# How a logarithmic energy shift becomes a power law

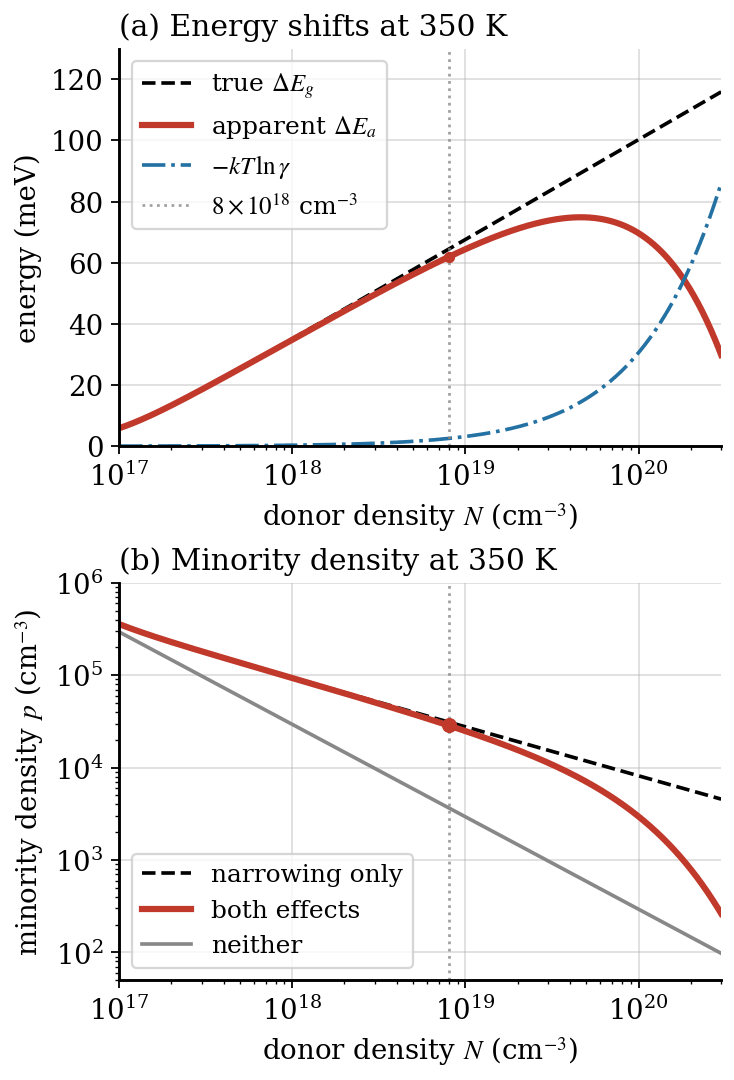

Donors fill an n-type semiconductor with electrons and suppress its minority carriers, the holes. With an unchanged gap, the hole density $p$ varies as $1/N$, where $N$ is the density of ionised donors: the grey line in (b). Heavy doping also narrows the gap. The figure shows a model with a silicon-like gap of 1.127 eV and an empirical narrowing law.

Above about $10^{18}\ \text{cm}^{-3}$, the dashed line in (a) is straight on a logarithmic axis. Read it at $10^{18}$ and $10^{20}\ \text{cm}^{-3}$ and halve the difference to get $s$, the narrowing per decade of doping. Because an energy shift $\Delta$ multiplies $p$ by $e^{\Delta/kT}$, a logarithmic shift gives a power law:

$$p \propto N^{-1+s/(kT\ln 10)}$$

At 350 K, $kT\ln 10 = 69.4$ meV. Your $s$ is nearly half of this, so $p$ falls roughly as $N^{-1/2}$. The dashed line in (b) agrees: two decades of doping cost it little more than one decade of holes.

## When the slope changes

The rule also works locally, with $s$ taken as the slope of the red curve in (a). This apparent narrowing includes degeneracy: as electrons fill the conduction band, the Pauli principle pushes their Fermi level up faster than in a dilute gas, which lowers $p$. At the red maximum $s=0$, so at that same doping the red curve in (b) must run parallel to the grey line. Further right it is steeper. The model's parabolic bands overstate the filling there, so the final plunge is exaggerated.

## A new case: cooling

Suppose the true narrowing does not depend on temperature and all donors stay ionised. At what temperature would extra doping stop reducing $p$, if degeneracy is ignored? The exponent vanishes when $kT\ln 10 = s$, so

$$T = 350\ \text{K}\times\frac{s}{69.4\ \text{meV}}$$

Your reading should give about 165 K. Below that, each added donor would *raise* the hole density, until degeneracy, which sets in at lower doping in the cold, reverses the trend.

Time and hardware: a run of the calculation behind this needed 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
